# Turning an orbital to find its magnetism

An electron has spin, and in a magnetic field $B$ its two spin directions differ in energy by $g\mu_B B$, where $\mu_B$ is the Bohr magneton. For a free electron $g = 2.0023$. For an electron held in an atom's $d$ orbital, $g$ is shifted, and the shift depends on the direction of the field. To see why, look at the orbital along the field and ask how far it must be turned to become one of its empty neighbours.

The example is a model of a single electron trapped on a zirconium ion in an oxide. It occupies the orbital $d_{xy}$, drawn solid. The dashed orbital in each panel is empty and higher in energy.

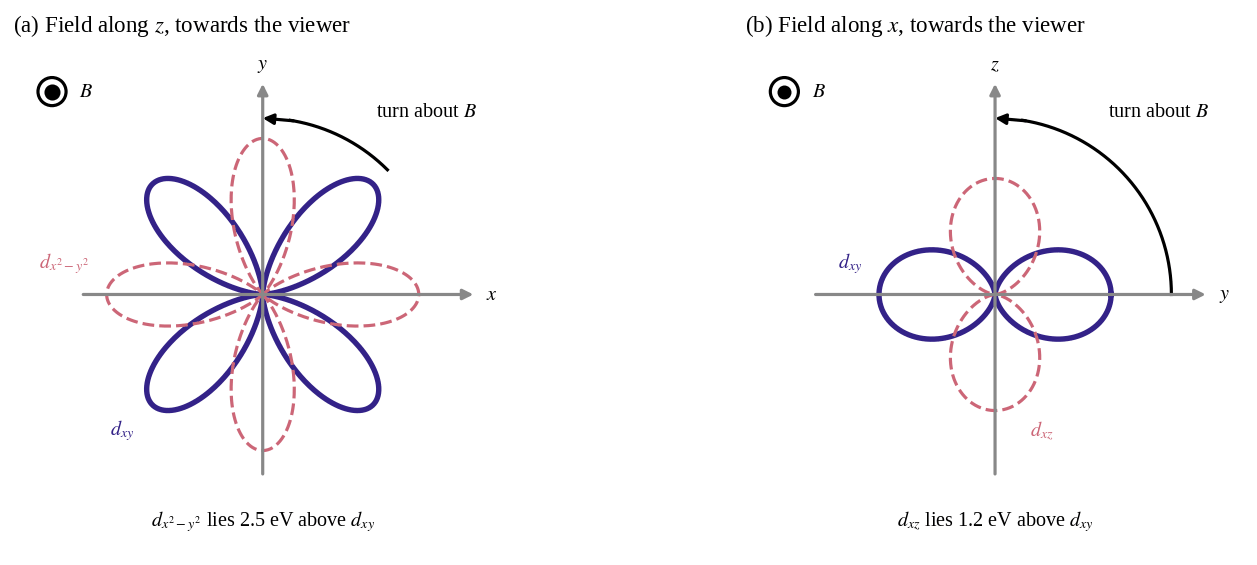

In panel (b) we look at $d_{xy}$ edge-on, so its four lobes line up in pairs and appear as two. In both panels, the black arc shows the turn about the field that lays the solid shape on the dashed one. Read off this angle and call it $\theta$. Then work out

$$n = \frac{90^\circ}{\theta}$$

for each panel.

The number $n$ tells us how sensitive the orbital is to turning. After a turn through an angle $\alpha$, the electron's wave is a mixture: $\cos(n\alpha)$ of the solid orbital and, apart from a sign, $\sin(n\alpha)$ of the dashed one. The change is complete when $n\alpha = 90^\circ$. For a very small turn, the dashed part grows in proportion to $n$. In quantum mechanics, angular momentum is tied to exactly this: how fast a wave changes when it is turned.

## From turning to a shift

Left alone, the electron in $d_{xy}$ has no net circulation. Its spin can start one. The spin and the orbital motion interact through spin–orbit coupling, whose strength is an energy $\lambda$. This coupling mixes a little of the dashed orbital into the solid one, a quarter of a cycle out of step. Because of that delay the cloud does not simply tilt: charge flows around the field axis.

Three things set the size of the effect.

- **The coupling must start the flow.** The amount mixed in is proportional to $\lambda n$.
- **The energy gap resists it.** If the dashed orbital lies an energy $E$ above the solid one, the amount mixed in is proportional to $1/E$.
- **The field must sense the flow.** The angular momentum carried by a given mixture brings in a second factor of $n$.

The orbital angular momentum along the field, in units of $\hbar$, comes out with size $n^2\lambda/E$. For this single $d$ electron it points against the spin, so it weakens the magnetic response. Reversing the spin reverses the flow as well. The energy difference between the two spin directions therefore contains the effect twice:

$$\Delta g = -\frac{2\lambda n^2}{E}.$$

Here $\Delta g$ is the shift from the free-electron value. The law holds when $\lambda$ is much smaller than the gaps to the empty orbitals.

Now use it. Take $\lambda = 0.06$ eV, your two values of $n$, and the gaps printed below the panels. You should find $\Delta g \approx -0.19$ for the field along $z$ and $-0.10$ for the field along $x$. The larger shift belongs to the larger gap. The gap does hold the flow back, but the shorter arc counts as a square and wins.

A calculation with all five $d$ orbitals and both spin directions gives $-0.204$ and $-0.102$, so the simple law comes within about 6% in both directions. The energies themselves are round values chosen for illustration. In a real oxide the electron also spreads onto neighbouring oxygen atoms, which makes the shifts smaller.

## A new case

Suppose that at another site the electron sits in $d_{xz}$, with $d_{yz}$ empty 0.6 eV above it and all other orbitals much higher. Keep $\lambda = 0.06$ eV and put the field along $z$. What is the shift?

Look down the $z$ axis. The orbital $d_{xz}$ shows two lobes along $x$, and $d_{yz}$ shows two along $y$. This is the picture in panel (b) with new labels, so $n$ is the same as there. The law gives

$$\Delta g = -\frac{2 \times 0.06 \times n^2}{0.6} = -0.20.$$

That is almost the shift found for panel (a), from a gap about four times smaller. A measured $g$ therefore cannot be turned into an energy gap until we know which two orbitals are involved.

One more orbital takes no arithmetic. The orbital $d_{z^2}$ is perfectly round about the $z$ axis. Turn it about $z$ by any angle and it remains itself, with nothing of any other orbital mixed in. If the electron sits there and the field lies along $z$, the law gives no shift, however small the gaps may be within its range of validity.